# Corona-onset shift caused by charged powder

## Statement

A wire of radius $r$ lies on the axis of an earthed cylinder of inner radius $R>r$. The gas between them carries particles of uniform charge density, of magnitude $q$ and of the same sign as the wire. Corona starts when the field at the wire surface reaches a fixed value $E_{\mathrm{on}}$. The magnitude of the onset voltage is then

$$
V_{\mathrm{on}}=V_0+\Delta V,\qquad V_0=rE_{\mathrm{on}}\ln\frac{R}{r},
$$

where $V_0$ is the onset voltage of the particle-free gas and

$$
\boxed{\;\Delta V=\frac{q}{2\varepsilon_0}\left[\frac{R^2-r^2}{2}-r^2\ln\frac{R}{r}\right]\;}
$$

is the shift caused by the particles. For $q>0$ the shift is positive. At fixed $q$ and $R$ it obeys

$$
\Delta V\;\longrightarrow\;\frac{qR^2}{4\varepsilon_0}\qquad\text{as } \frac{r}{R}\to 0,
$$

and it stays below this limit for every wire of nonzero radius. The onset field $E_{\mathrm{on}}$ enters $V_0$ but not $\Delta V$.

## Premises and conventions

SI units are used, and $s$ denotes the distance from the axis. The derivation rests on six premises.

1. **Geometry.** Wire and cylinder are coaxial conductors, and the potential depends on $s$ alone. End effects are thereby left out.
2. **Charge.** The particle charge is smoothed into a density that is uniform over $r<s<R$. It is held fixed while the voltage is raised.
3. **Medium.** The permittivity of the particle-laden gas is set equal to $\varepsilon_0$.
4. **No ionic space charge.** Up to onset, the particles carry all the charge in the gap. They have received it in a charging stage upstream.
5. **Statics.** The field is electrostatic.
6. **Onset criterion.** Corona of the wire's own polarity starts when the wire field reaches $E_{\mathrm{on}}>0$. This value is the same with and without particles.

Both polarities are covered by a sign $p$, with $p=+1$ for a positive wire and $p=-1$ for a negative one. The wire potential relative to the cylinder is $pV$, the charge density is $pq$, and the outward radial field component is $pE(s)$. Here $V\ge 0$ and $q\ge 0$ are magnitudes. The quantity $E(s)$ is signed: it is positive where the field drives charge of the wire's polarity outwards. Its value at the wire is written $E_w=E(r)$, and the logarithm is abbreviated as

$$
\Lambda=\ln\frac{R}{r}>0 .
$$

## Proof

### Step 1: the field in the gap

Gauss's law in differential form, for a radial field that depends on $s$ alone, reads

$$
\frac{1}{s}\frac{d}{ds}\bigl[s\,pE(s)\bigr]=\frac{pq}{\varepsilon_0}.
$$

The sign $p$ cancels. Multiplication by $s$ and integration from the wire surface to $s$ give

$$
sE(s)-rE_w=\frac{q}{\varepsilon_0}\int_r^s t\,dt=\frac{q}{2\varepsilon_0}\,(s^2-r^2).
$$

Division by $s$ yields

$$
E(s)=\frac{rE_w}{s}+\frac{q}{2\varepsilon_0}\left(s-\frac{r^2}{s}\right).
\tag{1}
$$

The first term is the field of the charge on the wire. The second is the field of the particles between the wire and the radius $s$; it vanishes at $s=r$, where no particle charge is enclosed.

### Step 2: the potential and the voltage

Let the potential be $p\varphi(s)$ with $\varphi(R)=0$. Since the field is minus the gradient of the potential, $E=-d\varphi/ds$, and therefore

$$
\varphi(s)=\int_s^R E(t)\,dt .
$$

The two integrals needed are

$$
\int_s^R\frac{dt}{t}=\ln\frac{R}{s},\qquad \int_s^R t\,dt=\frac{R^2-s^2}{2}.
$$

With (1) they give

$$
\varphi(s)=rE_w\ln\frac{R}{s}+\frac{q}{2\varepsilon_0}\left[\frac{R^2-s^2}{2}-r^2\ln\frac{R}{s}\right].
\tag{2}
$$

The voltage is the value at the wire, $V=\varphi(r)$:

$$
V=rE_w\Lambda+\frac{q}{2\varepsilon_0}\left[\frac{R^2-r^2}{2}-r^2\Lambda\right]=rE_w\Lambda+\Delta V .
\tag{3}
$$

### Step 3: the onset voltage

Equation (3) can be solved for the wire field:

$$
E_w=\frac{V-\Delta V}{r\Lambda}.
\tag{4}
$$

Because $r\Lambda>0$ and $\Delta V$ does not depend on $V$, the wire field rises linearly with the voltage. It therefore reaches $E_{\mathrm{on}}$ at one voltage, found by setting $E_w=E_{\mathrm{on}}$ in (3):

$$
V_{\mathrm{on}}=rE_{\mathrm{on}}\Lambda+\Delta V .
$$

For $q=0$ the second term vanishes and $V_{\mathrm{on}}=V_0$. The difference between the onset voltages with and without particles is thus $\Delta V$, as stated.

### Step 4: sign, bound and thin-wire limit

Put $x=r/R$, so that $0<x<1$ and $\Lambda=-\ln x$. Division of the shift by $qR^2/(4\varepsilon_0)$, for $q>0$, gives a function of $x$ alone:

$$
f(x)=\frac{\Delta V}{qR^2/(4\varepsilon_0)}=1-x^2+2x^2\ln x .
\tag{5}
$$

Its derivative is

$$
f'(x)=-2x+4x\ln x+2x=4x\ln x<0\qquad(0<x<1).
$$

Hence $f$ falls strictly as $x$ grows. Its value at $x=1$ is $f(1)=0$, so $f(x)>0$ for $0<x<1$, which proves that the shift is positive.

For the limit, write $x=e^{-\Lambda}$. The amount by which $f$ lies below 1 is

$$
1-f=x^2(1+2\Lambda)=e^{-2\Lambda}(1+2\Lambda)>0 .
\tag{6}
$$

The exponential series has positive terms for $\Lambda>0$, so $e^{2\Lambda}>2\Lambda^2$. It follows that

$$
0<1-f<\frac{1+2\Lambda}{2\Lambda^2}.
$$

The right-hand side tends to zero as $\Lambda\to\infty$, that is, as $r/R\to0$. Therefore $f\to1$ and $\Delta V\to qR^2/(4\varepsilon_0)$. Since $1-f>0$, the limit is approached from below. This completes the proof. $\blacksquare$

## Consequences

### Wire field at fixed voltage

Without particles, (4) gives $E_w=V/(r\Lambda)$. At the same voltage, the particles lower the wire field by

$$
\delta E_w=\frac{\Delta V}{r\Lambda}.
\tag{7}
$$

This reduction does not depend on $V$. Raising the voltage by $\Delta V$ restores the wire field, which is the onset shift read in the other direction.

### Charge induced on the wire

The reduction can be traced to induced charge. By Gauss's law at the conductor surface, the wire carries the charge $p\lambda_w$ per unit length, with $\lambda_w=2\pi\varepsilon_0rE_w$. At fixed voltage the particles therefore lower $\lambda_w$ by $2\pi\varepsilon_0\Delta V/\Lambda$. The particle charge per unit length has the magnitude

$$
\lambda_m=\pi q\,(R^2-r^2).
$$

The ratio of the two is the share of the particle charge that is balanced by induced charge on the wire:

$$
\eta=\frac{2\pi\varepsilon_0\,\Delta V}{\Lambda\lambda_m}
=\frac{1}{2\Lambda}-\frac{r^2}{R^2-r^2}.
\tag{8}
$$

The remaining share $1-\eta$ is balanced on the cylinder. This follows from Gauss's law for a closed surface inside the cylinder metal, where the field is zero: the charges on the wire, in the gas and on the inner wall add up to zero.

### Charge density that varies with radius

Let the premise of uniform density be relaxed, so that the density magnitude is a continuous function $q(s)$. Step 1 then gives

$$
sE(s)=rE_w+\frac{1}{\varepsilon_0}\int_r^s q(t)\,t\,dt .
$$

Division by $s$ and integration over the gap give $V=rE_w\Lambda+\Delta V$ with

$$
\Delta V=\frac{1}{\varepsilon_0}\int_r^R\frac{1}{s}\int_r^s q(t)\,t\,dt\,ds .
$$

The double integral runs over the region $r\le t\le s\le R$. Carrying out the $s$ integral first, from $t$ to $R$, gives

$$
\Delta V=\frac{1}{\varepsilon_0}\int_r^R q(t)\,t\,\ln\frac{R}{t}\,dt .
\tag{9}
$$

A thin shell between $t$ and $t+dt$ holds the charge $d\lambda=2\pi t\,q(t)\,dt$ per unit length. By (9) it contributes

$$
d(\Delta V)=\frac{d\lambda}{2\pi\varepsilon_0}\ln\frac{R}{t}.
$$

The contribution of a given charge thus falls from its largest value at the wire to zero at the cylinder. Moving particle charge outwards, at constant total charge, lowers the shift.

For uniform density, (9) provides a second derivation of the boxed result. Integration by parts gives

$$
\int_r^R t\ln\frac{R}{t}\,dt
=\left[\frac{t^2}{2}\ln\frac{R}{t}\right]_r^R+\int_r^R\frac{t}{2}\,dt
=-\frac{r^2}{2}\Lambda+\frac{R^2-r^2}{4},
$$

and multiplication by $q/\varepsilon_0$ reproduces $\Delta V$.

### Where the field is strongest at onset

The onset criterion refers to the wire surface. To find when the wire also has the strongest smoothed field in the gap, write (1) at onset as

$$
E(s)=\frac{\alpha}{s}+\beta s,\qquad \beta=\frac{q}{2\varepsilon_0},\qquad \alpha=rE_{\mathrm{on}}-\beta r^2 .
$$

If $\alpha\ge0$, then $E''(s)=2\alpha/s^3\ge0$, and a convex function on an interval takes its largest value at an end. If $\alpha<0$, then $E'(s)=-\alpha/s^2+\beta>0$, and the largest value lies at the cylinder. In both cases the comparison of the two surfaces decides. The field at the cylinder is

$$
E(R)=\frac{1}{R}\left[rE_{\mathrm{on}}+\frac{q}{2\varepsilon_0}(R^2-r^2)\right],
\tag{10}
$$

and subtraction of the wire field gives

$$
R\,\bigl[E(R)-E_{\mathrm{on}}\bigr]=(R-r)\left[\frac{q(R+r)}{2\varepsilon_0}-E_{\mathrm{on}}\right].
$$

The wire therefore has the strongest field at onset if

$$
q<\frac{2\varepsilon_0E_{\mathrm{on}}}{R+r}.
\tag{11}
$$

## Numerical illustration: charged water mist carrying silica

Consider a model precipitator behind a wet scrubber. Its exhaust gas holds water droplets that have taken up silica powder. The droplets were charged negatively upstream, and the wire is negative as well, so $p=-1$.

The wire radius is $r=$ 1 mm and the cylinder radius is $R=$ 100 mm. Three parameters are assumed: an onset field $E_{\mathrm{on}}$ of 60 kV/cm, a droplet number density $N$ of 5 × 10⁴ cm⁻³, and a net charge of $Z=$ 600 elementary charges per droplet, in magnitude. The number $Z$ counts the charge of the water and of the silica in the droplet together. Under the premise on the medium, the silica thus enters the result through $Z$ and $N$ alone.

**Charge density.** With the elementary charge $e$,

$$
q=NZe,
$$

which gives 4.81 × 10⁻⁶ C/m³. The bound in (11) is 0.00105 C/m³. The density lies below it, so the wire has the strongest smoothed field at onset.

**Onset without mist.** The logarithm is $\Lambda=$ 4.605. The particle-free onset voltage $V_0=rE_{\mathrm{on}}\Lambda$ is 27.63 kV.

**Shift.** The boxed formula gives $\Delta V=$ 1.356 kV. The thin-wire limit $qR^2/(4\varepsilon_0)$ is 1.357 kV. By (6), the shift lies below this limit by the fraction 0.00102 of the limit.

The wire radius $r$ is varied in the plot of $\Delta V$, with the charge density fixed at $q=$ 4.81 × 10⁻⁶ C/m³ and the cylinder radius at $R=$ 100 mm. For thin wires the shift is almost independent of $r$ and lies just below the thin-wire limit, marked by the horizontal line. For thick wires it falls away from this limit and reaches zero as $r$ approaches $R$.

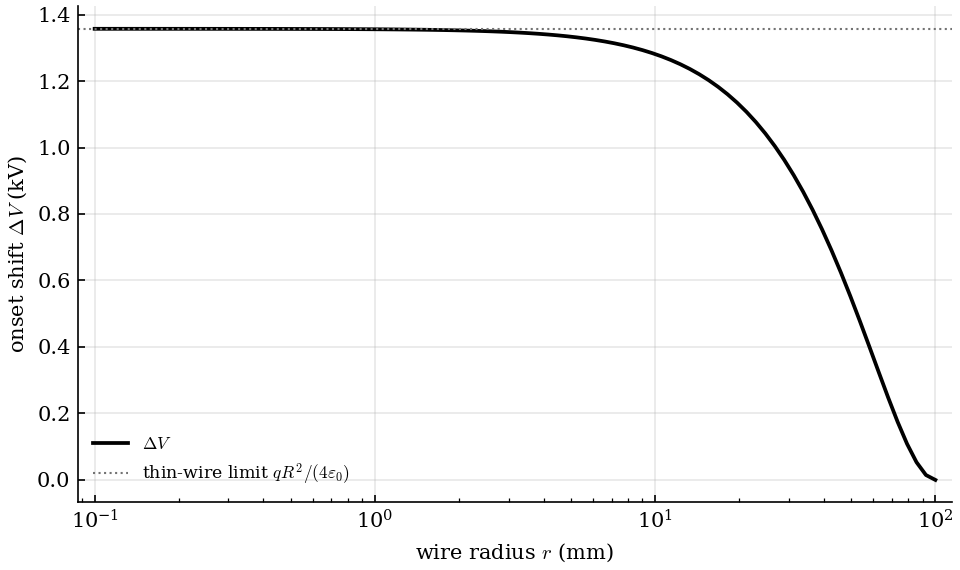

**Onset with mist.** The sum $V_0+\Delta V$ is 28.99 kV. The wire potential at onset therefore moves from −27.63 kV to −28.99 kV. Relative to $V_0$, the magnitude rises by the fraction 0.0491.

**Check through the wire field.** If the voltage is kept at $V_0$ when the mist enters, (7) lowers the wire field by 2.94 kV/cm, to 57.1 kV/cm. This is below $E_{\mathrm{on}}$, so the corona criterion is no longer met. By (8), the wire balances the fraction 0.108 of the mist charge, and the cylinder balances the rest.

For this model precipitator, the charged mist raises the magnitude of the corona-onset voltage by 1.36 kV.